\section*{Appendix: Deflection of the growth interface by side heat loss}

\subsection*{Premises}

A cylindrical crystal of constant radius $R$ is pulled upward from its melt at a constant speed $v$. In the laboratory frame, $r$ is the distance from the axis and $z$ is the height. The crystal occupies the region $r<R$, $z>h(r)$, where $h(r)$ is the height of the crystal--melt interface. The origin of $z$ lies at the edge of the interface, so that $h(R)=0$. The deflection is defined as
\begin{equation}
\delta=h(0)-h(R),
\label{eq:def}
\end{equation}
and it is positive when the interface bulges into the crystal. The derivation rests on the following premises.

\begin{enumerate}
\item The temperature $T(r,z)$ is steady and axisymmetric. Its gradient and the slope of the interface are continuous up to the edge.
\item Heat is carried in the crystal by conduction and by the motion of the solid. The conductivity $k_s$ is isotropic and constant, and the heat capacity per unit volume $C$ is constant.
\item The interface is the isotherm $T=T_m$, where the melting temperature $T_m$ is independent of curvature and growth rate.
\item The melt delivers to the interface a heat flux $j_m$ per unit horizontal area, uniform and independent of $h$. Freezing releases a latent heat $L$ per unit volume of crystal, and $j_m+Lv>0$.
\item The side surface loses a uniform outward heat flux $q>0$.
\item The crystal is treated as semi-infinite. At each order of the expansion below, the temperature grows no faster than a power of $z$.
\end{enumerate}

Premises 2 and 5 give the heat equation and the side condition,
\begin{equation}
k_s\left[\frac1r\,\partial_r(r\,\partial_rT)+\partial_z^2T\right]=Cv\,\partial_zT,
\qquad
-k_s\,\partial_rT\big|_{r=R}=q .
\label{eq:heat}
\end{equation}
The unit normal pointing into the crystal has the radial and axial components $(-h',1)/\sqrt{1+h'^2}$, where a prime denotes the derivative of a function of one variable. An element of the interface is larger than its horizontal projection by the factor $\sqrt{1+h'^2}$. The heat conducted into the crystal per unit horizontal area is therefore $-k_s(\partial_zT-h'\partial_rT)$. In the steady state a volume $v$ freezes per unit time and unit horizontal area, so premises 3 and 4 give
\begin{equation}
T=T_m,\qquad \partial_zT-h'\,\partial_rT=-G\qquad\text{at } z=h(r),
\label{eq:stefan}
\end{equation}
with
\begin{equation}
G=\frac{j_m+Lv}{k_s}.
\label{eq:G}
\end{equation}
The second condition in \eqref{eq:stefan} is the Stefan heat balance. Two conditions stand at the interface because its position is itself an unknown.

\subsection*{Gradient at the interface and slope at the edge}

Differentiating $T(r,h(r))=T_m$ along the interface gives $\partial_rT+h'\partial_zT=0$. Together with the Stefan condition this is a pair of linear equations for the two components of the gradient, with the solution
\begin{equation}
\partial_zT=-\frac{G}{1+h'^2},\qquad
\partial_rT=\frac{Gh'}{1+h'^2}\qquad\text{at } z=h(r).
\label{eq:grad}
\end{equation}
Thus $G$ is the magnitude of the axial gradient at the centre of the interface, where $h'=0$, and it is that magnitude across the whole interface up to terms quadratic in the slope.

At the edge, by premise 1, the radial gradient in \eqref{eq:grad} must also satisfy the side condition in \eqref{eq:heat}. Writing $h'(R)=-\tan\varphi$ and using $\tan\varphi/(1+\tan^2\varphi)=\tfrac12\sin2\varphi$, we obtain
\begin{equation}
\sin2\varphi=2\varepsilon,\qquad \varepsilon=\frac{q}{k_sG}.
\label{eq:edge}
\end{equation}
A flat interface is therefore incompatible with the premises when $q>0$. On the branch that becomes flat as $q\to0$, the edge slope has the magnitude $\tan\varphi=\varepsilon+O(\varepsilon^3)$. The ratio $\varepsilon$ of side flux to axial flux measures the tilt of the interface and serves as the expansion parameter.

\subsection*{Scaling and expansion}

Introduce the dimensionless quantities
\begin{equation}
\rho=\frac rR,\quad \zeta=\frac zR,\quad \eta=\frac hR,\quad
u=\frac{T-T_m}{GR},\quad \mathrm{Pe}=\frac{CvR}{k_s},
\label{eq:scale}
\end{equation}
where $\mathrm{Pe}$ is the P\'eclet number. With $\nabla^2=\rho^{-1}\partial_\rho\,\rho\,\partial_\rho+\partial_\zeta^2$, equations \eqref{eq:heat} and \eqref{eq:stefan} become
\begin{equation}
\nabla^2u=\mathrm{Pe}\,\partial_\zeta u,\qquad
\partial_\rho u\big|_{\rho=1}=-\varepsilon,
\label{eq:bulk}
\end{equation}
\begin{equation}
u=0,\qquad \partial_\zeta u-\eta'\,\partial_\rho u=-1\qquad\text{at }\zeta=\eta(\rho).
\label{eq:front}
\end{equation}
The melting temperature has dropped out, and the problem contains the two parameters $\varepsilon$ and $\mathrm{Pe}$.

As a last premise we take $\varepsilon\ll1$, with $\mathrm{Pe}$ of the order of $\varepsilon$ or smaller, and we take the solution to have an expansion in $\varepsilon$ through second order at fixed $\rho$ and $\zeta$. We put $\mathrm{Pe}=p\,\varepsilon$ and hold $p$ fixed. For $\varepsilon=0$ the solution is $u=-\zeta$, $\eta=0$, so we write
\begin{equation}
u=-\zeta+\varepsilon u_1+\varepsilon^2u_2+\dots,\qquad
\eta=\varepsilon\eta_1+\varepsilon^2\eta_2+\dots
\label{eq:series}
\end{equation}
The interface conditions are transferred to the plane $\zeta=0$ by Taylor expansion in $\eta$. With all fields evaluated on that plane, the two conditions \eqref{eq:front} read, through second order,
\begin{equation}
\varepsilon\,(u_1-\eta_1)+\varepsilon^2\,(u_2+\eta_1\partial_\zeta u_1-\eta_2)=0,
\label{eq:iso}
\end{equation}
\begin{equation}
\varepsilon\,\partial_\zeta u_1+\varepsilon^2\left(\partial_\zeta u_2+\eta_1\partial_\zeta^2u_1-\eta_1'\,\partial_\rho u_1\right)=0 .
\label{eq:flux}
\end{equation}
At each order, \eqref{eq:flux} prescribes the normal derivative of the temperature on a fixed plane, and \eqref{eq:iso} then gives the shape of the interface.

\subsection*{An auxiliary problem}

Both orders lead to a problem of the same form on the half-cylinder $\rho<1$, $\zeta>0$:
\begin{equation}
\nabla^2w=s(\zeta),\qquad
\partial_\rho w\big|_{\rho=1}=-f(\zeta),\qquad
\partial_\zeta w\big|_{\zeta=0}=b_0+b\rho^2 .
\label{eq:aux}
\end{equation}
Here $s$ is a polynomial, $f=f_0+f_1\zeta$, and $f_0$, $f_1$, $b_0$ and $b$ are constants.

Let $J_0$ and $J_1$ be Bessel functions of the first kind, and let $\lambda_n$, $n=1,2,\dots$, be the positive zeros of $J_1$; the first is $\lambda_1=3.832$. The constant function and the functions $J_0(\lambda_n\rho)$ are the eigenfunctions of the radial Laplacian with zero slope at $\rho=1$. By the Sturm--Liouville theorem they form a complete orthogonal set with weight $\rho$, and $\int_0^1J_0^2(\lambda_n\rho)\,\rho\,d\rho=J_0^2(\lambda_n)/2$. Hence
\begin{equation}
w=\bar w(\zeta)+\sum_{n=1}^\infty w_n(\zeta)J_0(\lambda_n\rho),\qquad
w_n=\frac{2}{J_0^2(\lambda_n)}\int_0^1w\,J_0(\lambda_n\rho)\,\rho\,d\rho ,
\label{eq:modes}
\end{equation}
where $\bar w=2\int_0^1w\,\rho\,d\rho$ is the mean over the cross-section.

Since $w$ has a nonzero slope at the wall, we project the differential equation on the eigenfunctions instead of differentiating the series. Two integrations by parts, with $J_0'=-J_1$ and $J_1(\lambda_n)=0$, give
\begin{equation}
\int_0^1J_0(\lambda_n\rho)\,\partial_\rho(\rho\,\partial_\rho w)\,d\rho
=J_0(\lambda_n)\,\partial_\rho w\big|_{\rho=1}
-\lambda_n^2\int_0^1w\,J_0(\lambda_n\rho)\,\rho\,d\rho .
\label{eq:parts}
\end{equation}
For the particular function $w=\rho^2$ the left side vanishes, because $J_0(\lambda_n\rho)$ is orthogonal to a constant. It follows that $\int_0^1\rho^3J_0(\lambda_n\rho)\,d\rho=2J_0(\lambda_n)/\lambda_n^2$. The mean of $\rho^2$ is $1/2$, and so
\begin{equation}
\rho^2=\frac12+\sum_{n=1}^\infty\frac{4J_0(\lambda_n\rho)}{\lambda_n^2J_0(\lambda_n)} .
\label{eq:rho2}
\end{equation}

Now project \eqref{eq:aux}, using \eqref{eq:parts} for the radial term and \eqref{eq:rho2} for the condition at $\zeta=0$. The source $s$ and the constant $b_0$ do not depend on $\rho$ and drop out of the equations for the $w_n$. The result is
\begin{equation}
\bar w''=s+2f,\qquad \bar w'(0)=b_0+\frac b2,
\label{eq:mean}
\end{equation}
\begin{equation}
w_n''-\lambda_n^2w_n=\frac{2f}{J_0(\lambda_n)},\qquad
w_n'(0)=\frac{4b}{\lambda_n^2J_0(\lambda_n)} .
\label{eq:ode}
\end{equation}
Because $f$ is linear in $\zeta$, a particular solution of \eqref{eq:ode} is $-2f/[\lambda_n^2J_0(\lambda_n)]$. Premise 6 excludes the homogeneous solution $e^{\lambda_n\zeta}$, and the condition at $\zeta=0$ fixes the amplitude of $e^{-\lambda_n\zeta}$:
\begin{equation}
w_n=-\frac{2f(\zeta)}{\lambda_n^2J_0(\lambda_n)}
-\frac{4b+2f_1}{\lambda_n^3J_0(\lambda_n)}\,e^{-\lambda_n\zeta}.
\label{eq:wn}
\end{equation}
The first terms are summed by \eqref{eq:rho2}, which gives
\begin{equation}
w=\bar w(\zeta)-\frac{f(\zeta)}{2}\left(\rho^2-\frac12\right)
-(4b+2f_1)\sum_{n=1}^\infty\frac{J_0(\lambda_n\rho)\,e^{-\lambda_n\zeta}}{\lambda_n^3J_0(\lambda_n)} .
\label{eq:w}
\end{equation}
Every coefficient of a complete set has been determined, apart from the constant $\bar w(0)$, so the solution is unique up to that constant. The constant cancels from the difference between centre and edge,
\begin{equation}
w(0,0)-w(1,0)=\frac{f_0}{2}+(4b+2f_1)\,S,
\label{eq:diff}
\end{equation}
where
\begin{equation}
S=\sum_{n=1}^\infty\frac{1}{\lambda_n^3}\left[1-\frac{1}{J_0(\lambda_n)}\right]=0.0598 .
\label{eq:S}
\end{equation}
This series converges absolutely, since for large $n$ the zeros grow as $n\pi$ and $|J_0(\lambda_n)|$ falls as $\lambda_n^{-1/2}$.

\subsection*{The deflection at leading order}

The terms of order $\varepsilon$ in \eqref{eq:bulk} and \eqref{eq:flux} are
\begin{equation}
\nabla^2u_1=-p,\qquad
\partial_\rho u_1\big|_{\rho=1}=-1,\qquad
\partial_\zeta u_1\big|_{\zeta=0}=0 .
\label{eq:first}
\end{equation}
This is the auxiliary problem with $s=-p$, $f_0=1$ and $f_1=b_0=b=0$. The series in \eqref{eq:w} is absent, and \eqref{eq:mean} gives $\bar w=\bar w(0)+(1-p/2)\zeta^2$. By \eqref{eq:iso}, $\eta_1=u_1(\rho,0)$, and the choice of origin $\eta_1(1)=0$ fixes $\bar w(0)=1/4$. Therefore
\begin{equation}
u_1=\left(1-\frac p2\right)\zeta^2+\frac{1-\rho^2}{2},\qquad
\eta_1=\frac{1-\rho^2}{2}.
\label{eq:u1}
\end{equation}
In dimensional form, the temperature and the interface are, to first order,
\begin{equation}
T=T_m-Gz+\frac{q\,(R^2-r^2)}{2k_sR}
+\left(\frac{q}{k_sR}-\frac{CvG}{2k_s}\right)z^2,
\label{eq:T}
\end{equation}
\begin{equation}
h(r)=\frac{q\,(R^2-r^2)}{2k_sGR}.
\label{eq:h}
\end{equation}
The interface is a paraboloid. Its edge slope $h'(R)=-\varepsilon$ agrees with \eqref{eq:edge}, which was obtained without any expansion. Inserting \eqref{eq:h} in \eqref{eq:def} gives the leading-order deflection,
\begin{equation}
\boxed{\;\delta_1=\frac{qR}{2k_sG}=\frac{\varepsilon R}{2}\;}
\label{eq:result}
\end{equation}
so the melting isotherm is higher at the centre than at the edge.

According to \eqref{eq:T}, the axis is hotter than the side surface at the same height by $\Delta T=qR/(2k_s)$. The temperature falls upward at the rate $G$, so the axis reaches $T_m$ higher up by $\Delta T/G$, which is \eqref{eq:result}. The heat carried by the moving solid enters \eqref{eq:T} through a term independent of $r$ and leaves $\delta_1$ unchanged. With \eqref{eq:G} the result can also be written as
\begin{equation}
\delta_1=\frac{qR}{2\,(j_m+Lv)} .
\label{eq:fluxform}
\end{equation}
At given heat fluxes the leading-order deflection is thus independent of the conductivity.

\subsection*{The next order}

The terms of order $\varepsilon^2$ in \eqref{eq:bulk} and \eqref{eq:flux}, evaluated with \eqref{eq:u1}, are
\begin{equation}
\nabla^2u_2=p\,(2-p)\,\zeta,\qquad \partial_\rho u_2\big|_{\rho=1}=0,
\label{eq:second}
\end{equation}
\begin{equation}
\partial_\zeta u_2\big|_{\zeta=0}
=\rho^2-(2-p)\,\frac{1-\rho^2}{2}
=\left(2-\frac p2\right)\rho^2-\left(1-\frac p2\right).
\label{eq:secondflux}
\end{equation}
This is the auxiliary problem with $f_0=f_1=0$ and $b=2-p/2$. Since $\partial_\zeta u_1$ vanishes at $\zeta=0$, equation \eqref{eq:iso} gives $\eta_2=u_2(\rho,0)$, and \eqref{eq:diff} gives $\eta_2(0)-\eta_2(1)=2S\,(4-p)$. Adding this contribution, multiplied by $\varepsilon^2R$, to \eqref{eq:result} yields, through second order,
\begin{equation}
\delta=\frac{qR}{2k_sG}\,\bigl[\,1+4S\,(4\varepsilon-\mathrm{Pe})\,\bigr].
\label{eq:corrected}
\end{equation}
The relative correction to the leading-order result is linear in $\varepsilon$ and in $\mathrm{Pe}$.

\subsection*{Nonuniform fluxes}

The same solution shows what the uniformity in premises 4 and 5 contributes. Let the side flux be $q\,(1+\gamma\zeta)$, with $\gamma$ fixed. Let the flux entering the crystal per unit horizontal area be $k_sG\,[1+\mu(2\rho^2-1)]$, with $\mu$ of order $\varepsilon$. The function $2\rho^2-1$ has zero mean over the cross-section, so $k_sG$ is now the mean flux. The first-order problem is then \eqref{eq:aux} with $f_0=1$, $f_1=\gamma$ and $b=-2\mu/\varepsilon$, and \eqref{eq:diff} gives, to first order,
\begin{equation}
\delta=\frac{\varepsilon R}{2}\,(1+4S\gamma)-8S\mu R .
\label{eq:nonuniform}
\end{equation}
A side flux that decreases with height ($\gamma<0$) reduces the deflection, and so does a melt that supplies more heat at the edge than at the centre ($\mu>0$). Equation \eqref{eq:result} remains the leading term when $|\gamma|\ll1$ and $|\mu|\ll\varepsilon$. For $\gamma=0$ the centre and the edge are level, to first order, at $\mu=\varepsilon/(16S)$.

\subsection*{Numerical illustration}

Consider a model of a germanium crystal of diameter 100 mm, so that $R=50$ mm, pulled at $v=0.01$ mm/s. We assume a weak side flux $q=0.5$ W/cm$^2$, a melt flux $j_m=7.5$ W/cm$^2$, a latent heat $L=2500$ J/cm$^3$ and a heat capacity $C=2$ J/(cm$^3$\,K). The compiled conductivity of germanium is 58 W/(m\,K) (Ioffe Institute). It is listed without a temperature, and its use as the constant $k_s$ near $T_m$ is a further assumption. The results below are those of this model.

The latent heat contributes $Lv=2.5$ W/cm$^2$, and the total flux entering the crystal is 10 W/cm$^2$. Equation \eqref{eq:G} gives $G=17.2$ K/cm, and the axis is hotter than the side surface by $\Delta T=2.16$ K. The expansion parameters are $\varepsilon=0.050$ and $\mathrm{Pe}=0.017$, both below one tenth. The leading-order deflection \eqref{eq:result} is
\begin{equation}
\delta_1=\frac{qR}{2k_sG}=1.25\ \mathrm{mm},
\label{eq:number}
\end{equation}
with the centre above the edge. By \eqref{eq:fluxform} this value does not depend on the conductivity adopted, whereas $G$, $\Delta T$ and $\mathrm{Pe}$ are inversely proportional to it.

The edge slope from \eqref{eq:edge} is $\tan\varphi=0.05013$, against 0.05000 for the paraboloid. The second-order term in \eqref{eq:corrected} raises the deflection by 4.4\,\%, to 1.30 mm. By \eqref{eq:nonuniform}, the first-order deflection is cancelled by a parabolic interface flux that lies 5.2\,\% above its mean at the edge and the same amount below it at the centre.

The interface height $h$ that follows from \eqref{eq:w} is plotted against $\rho=r/R$ for $R=50$ mm, $\varepsilon=0.050$, $\mathrm{Pe}=0.017$ and a uniform side flux. For a uniform melt flux ($\mu=0$) the second-order term lifts the paraboloid only slightly, whereas a flux that is larger at the edge ($\mu>0$) lowers the centre markedly. At $\mu=\varepsilon/(16S)=0.052$ the centre is level with the edge, but the interface is not flat: the side loss still fixes the edge slope, and a low ring-shaped ridge remains.

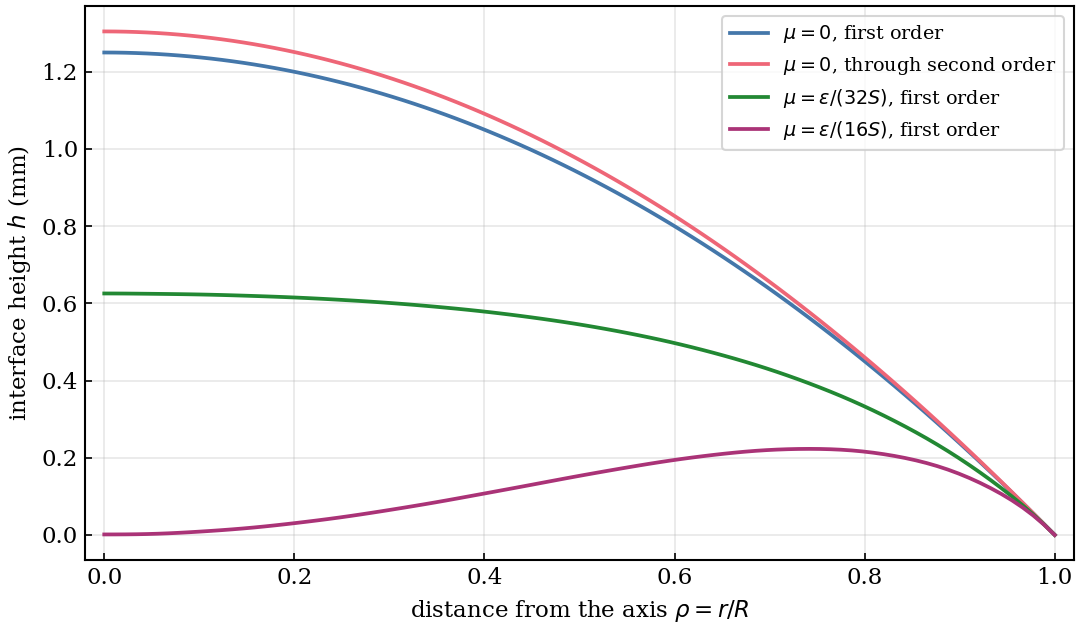

